QUESTION

How does charge fill an empty transistor channel after a gate step?

I am modelling the turn-on of a thin-film transistor with a long organic channel. The channel is 100 µm long, and I assume a constant hole mobility of 0.1 cm²/(V s). At first the gate sits at threshold and the channel is empty. At t = 0 the gate steps 30 V beyond threshold, in the direction that attracts holes, and the source supplies them.

With drift alone I get a nonlinear equation that looks like diffusion, yet my simulation shows a sharp edge moving into the channel. Why is there an edge, what is the numerical factor in its position, and until when does the law hold?

ANSWER

The edge sits at x_f = a √(μV₀t), where μ is the mobility, V₀ the overdrive and a = 1.616. The law holds until the front meets another front or the far contact. Here is the derivation, including the value of a.

1. Premises and signs

Let x run from the source (x = 0) to the far contact (x = L). Let ψ(x,t) be the channel potential, V_G the gate potential after the step, V_T the threshold voltage and C the gate capacitance per area. The premises are:

• The sheet charge follows the local potential difference between channel and gate (gradual-channel approximation).
• Holes move by drift alone, with constant mobility μ. There are no traps.
• The gate step is instantaneous, and V_G is constant afterwards.
• The source is at ψ = 0 and supplies any current the channel takes.
• The channel holds no charge at t = 0.

Define the local overdrive

u(x,t) = ψ(x,t) − V_G + V_T, with u ≥ 0.

The sheet charge is then

Q = C u.   (1)

At the source u = V_T − V_G = V₀ > 0. Where the channel is empty, (1) gives u = 0, so the potential there is ψ = V_G − V_T. For electrons, reversing the signs of charge and potentials gives the same equations for u.

2. The equation for the overdrive

The field along the channel is −∂ψ/∂x. Since V_G and V_T do not depend on x, this equals −∂u/∂x. The drift current per channel width, counted positive towards the far contact, is therefore

J = μ Q (−∂ψ/∂x) = −μ C u ∂u/∂x.   (2)

Charge conservation reads ∂Q/∂t + ∂J/∂x = 0. Inserting (1) and (2) and dividing by C gives

∂u/∂t = μ ∂/∂x ( u ∂u/∂x ).   (3)

The conditions are u(0,t) = V₀ for t > 0 and u(x,0) = 0 for x > 0. Equation (3) has the form of a diffusion equation whose coefficient μu vanishes where the channel is empty. This is what permits an edge.

At an edge x_f(t), charge conservation requires the jump in J to equal dx_f/dt times the jump in Q. I look for a solution with u continuous at the edge, so Q has no jump there. Then J has none either. Ahead of the edge J = 0, so

u = 0 and u ∂u/∂x → 0 at the edge.   (4)

3. Reduction to one variable

Try

u = V₀ f(η), η = x/√(μV₀t).

Because ∂η/∂t = −η/(2t) and ∂η/∂x = 1/√(μV₀t), the two sides of (3) become

∂u/∂t = −(V₀/t) (η/2) f′

μ ∂/∂x ( u ∂u/∂x ) = (V₀/t) (f f′)′.

The factor V₀/t cancels, leaving

(f f′)′ = −(η/2) f′, f(0) = 1.   (5)

Let the edge lie at η = a. Then x_f = a √(μV₀t), and a is still unknown. It can be scaled out of the equation by measuring distance backwards from the edge:

s = 1 − η/a, f(η) = a² φ(s).

This gives f′ = −a φ′(s) and (f f′)′ = a² (φφ′)′, where primes on φ mean d/ds. With η = a(1 − s), equation (5) turns into

(φφ′)′ = ½ (1 − s) φ′, φ(0) = 0.   (6)

The unknown a has disappeared from (6). It returns through the source condition: η = 0 means s = 1, so f(0) = 1 requires a² φ(1) = 1, or

a = 1/√φ(1).   (7)

What remains is to solve (6) outward from the edge and read off φ(1).

4. Solving from the edge

Write φ = c₁s + c₂s² + c₃s³ + … with c₁ ≠ 0. Since (φφ′)′ = ½(φ²)″, comparing the coefficients of sⁿ in (6) gives

½(n+1)(n+2) Σ c_k c_(n+2−k) = ½[(n+1) c_(n+1) − n c_n],

where k runs from 1 to n+1.

For n = 0 this says c₁² = ½c₁, so c₁ = ½.

For n ≥ 1 the terms k = 1 and k = n+1 together contribute 2c₁c_(n+1) = c_(n+1) to the sum. Collecting c_(n+1) on the left gives

(n+1)² c_(n+1) = −n c_n − (n+1)(n+2) Σ c_k c_(n+2−k),   (8)

with k now running from 2 to n. The first two steps are

n = 1: 4c₂ = −½, so c₂ = −1/8.
n = 2: 9c₃ = −2c₂ − 12c₂² = 1/4 − 3/16 = 1/16, so c₃ = 1/(9·16).

For n ≥ 3 the terms k = 2 and k = n in (8) together give 2c₂c_n = −c_n/4. Moving them into the first term yields

(n+1)² c_(n+1) = ¼(n² − n + 2) c_n − (n+1)(n+2) Σ c_k c_(n+2−k),   (9)

with k running from 3 to n−1. An empty sum is zero.

5. The series converges, with an error bound

Claim: for every k ≥ 3,

|c_k| ≤ 2⁻ᵏ/(2k²).   (10)

For k = 3 the right side is 1/(2·9·8) = 1/(9·16), so (10) holds with equality. Now suppose it holds for all indices from 3 to n, and bound the two terms of (9).

First term. Since n² − n + 2 ≤ n² for n ≥ 2, its magnitude is at most

¼n² · 2⁻ⁿ/(2n²) = 2⁻ⁿ/8.

Second term. Put j = n+2−k. Then

1/(k²j²) = (1/k + 1/j)²/(n+2)² ≤ 2(1/k² + 1/j²)/(n+2)².

Also, the sum of 1/k² from k = 3 upwards is less than the sum of 1/(k(k−1)) = 1/(k−1) − 1/k, which telescopes to ½. Hence the sum of 1/(k²j²) is at most 2/(n+2)², and the magnitude of the second term is at most

(n+1)(n+2) · ¼ · 2⁻⁽ⁿ⁺²⁾ · 2/(n+2)² ≤ 2⁻ⁿ/8.

Together, (n+1)² |c_(n+1)| ≤ 2⁻ⁿ/4 = 2⁻⁽ⁿ⁺¹⁾/2. This is (10) for k = n+1, and the claim follows by induction.

The series therefore converges for |s| < 2, which includes the whole filled region 0 ≤ s ≤ 1, and it can be differentiated term by term there. It solves (6).

It also stays positive. Integrating (6) from 0 to s, with integration by parts on the right, gives

φφ′ = ½(1 − s)φ + ½ ∫₀ˢ φ ds′.   (11)

Near s = 0, φ is positive because c₁ > 0. As long as φ is positive, (11) makes φ′ positive for 0 < s ≤ 1. So φ rises all the way to the source and cannot return to zero.

6. The number

Applying (8) and then (9) gives

c₄ = 8.68 × 10⁻⁴
c₅ = 6.37 × 10⁻⁵
c₆ = −4.34 × 10⁻⁶
c₇ = −2.58 × 10⁻⁶
c₈ = −5.00 × 10⁻⁷

The sum of the first eight coefficients is S = 0.38287. By (10), the magnitude of the remainder is at most

r = 2⁻⁸/(2·9²) = 2.4 × 10⁻⁵.

By (7), a lies between 1/√(S + r) and 1/√(S − r). Both bounds round to the same four figures:

a = 1.616.

The front law is therefore

x_f(t) = 1.616 √(μV₀t).   (12)

The same series gives the charge profile, u/V₀ = φ(1 − x/x_f)/φ(1). From the eight-term sum:

x/x_f = 1/4: u/V₀ = 0.804
x/x_f = 1/2: u/V₀ = 0.574
x/x_f = 3/4: u/V₀ = 0.306

7. Why the edge is sharp

Since φ′(0) = c₁ = ½, the slope just behind the edge is

∂u/∂x = −(a/2) V₀/√(μV₀t).

It is finite and nonzero, while the slope ahead is zero. The charge thus reaches zero at a definite point, with a kink and without a tail. The holes at the edge drift at the speed

−μ ∂u/∂x = (a/2) √(μV₀/t),

which equals dx_f/dt from (12). The edge moves with the foremost holes.

8. Could another solution have a tail?

No, within the class of bounded, nonnegative solutions that conserve charge and for which (u ∂u/∂x)² has a finite integral over the channel and over time. The solution above belongs to this class: 0 ≤ u ≤ V₀, and the integral of (u ∂u/∂x)² over x varies as 1/√t, which is integrable from t = 0.

Let u₁ and u₂ be two such solutions with the same initial and contact values. Define

w = u₁ − u₂, z = (μ/2)(u₁² − u₂²).

Subtracting the two copies of (3) gives ∂w/∂t = ∂²z/∂x², understood in integrated form where there is an edge. Choose a final time T and multiply by

Φ(x,t) = ∫ z(x,t′) dt′, with t′ from t to T.

Φ vanishes at both contacts and at t = T, w vanishes at t = 0, and ∂Φ/∂t = −z. Integrating by parts in t on the left and in x on the right gives

∬ w z dx dt = −∬ (∂z/∂x)(∂Φ/∂x) dx dt = −½ ∫ ( ∫ ∂z/∂x dt )² dx,

where the inner time integral runs from 0 to T. The right side is at most zero. The left side is at least zero, because

w z = (μ/2)(u₁ − u₂)²(u₁ + u₂) ≥ 0.

Both sides must vanish, so w z = 0 almost everywhere. Where u₁ + u₂ > 0 this forces u₁ = u₂, and where u₁ + u₂ = 0 both are zero. The two solutions coincide, so the front solution is the solution in this class.

9. Until when the law holds

The argument in section 8 uses the values at both contacts, so the far contact matters. Two cases:

(a) The far contact is held at ψ = V_G − V_T, so u(L,t) = 0. The front solution satisfies this condition as long as x_f ≤ L. Later it would give u > 0 at x = L, which contradicts the condition. Law (12) therefore ends when x_f = L.

(b) The far contact is grounded like the source and also supplies holes, so u(L,t) = V₀. Add the mirror image of the front solution, starting from x = L. While the two filled regions do not overlap, every product of one solution with the other vanishes, and the sum satisfies (3) and both contact conditions. This construction ends when the fronts meet at x_f = L/2.

Solving (12) for the time gives

t_a = L²/(a²μV₀) for case (a),
t_b = (L/2)²/(a²μV₀) = t_a/4 for case (b).

The capacitance C has dropped out of both.

The plot below shows the overdrive along the channel for case (a) at three times, with the source held at u = V₀ and the far contact at u = 0. Each profile reaches zero at a definite edge, and each fourfold increase in time doubles the distance of that edge from the source, until it arrives at the far contact at t_a.

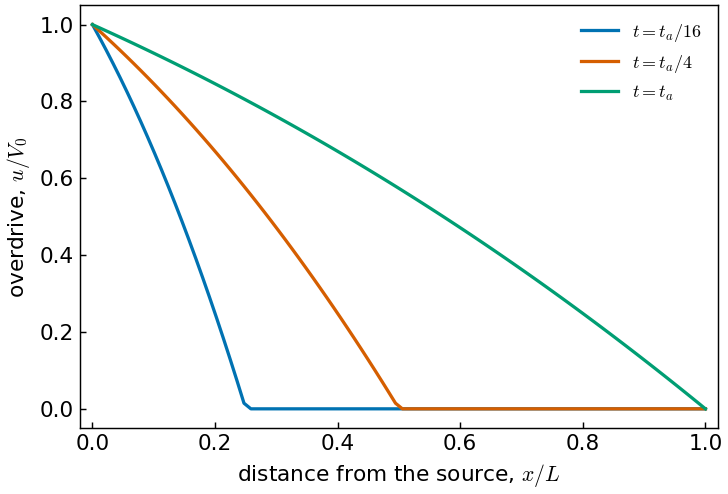

10. Your channel

Take L = 100 µm, V₀ = 30 V and the assumed mobility μ = 0.1 cm²/(V s). Then μV₀ = 3 cm²/s, and

t_a = 12.8 µs if only the source supplies holes,
t_b = 3.19 µs if both contacts do.

These times belong to the model with the assumed mobility. In case (a) the front reaches the far contact at t_a, and in case (b) the two fronts meet at mid-channel at t_b.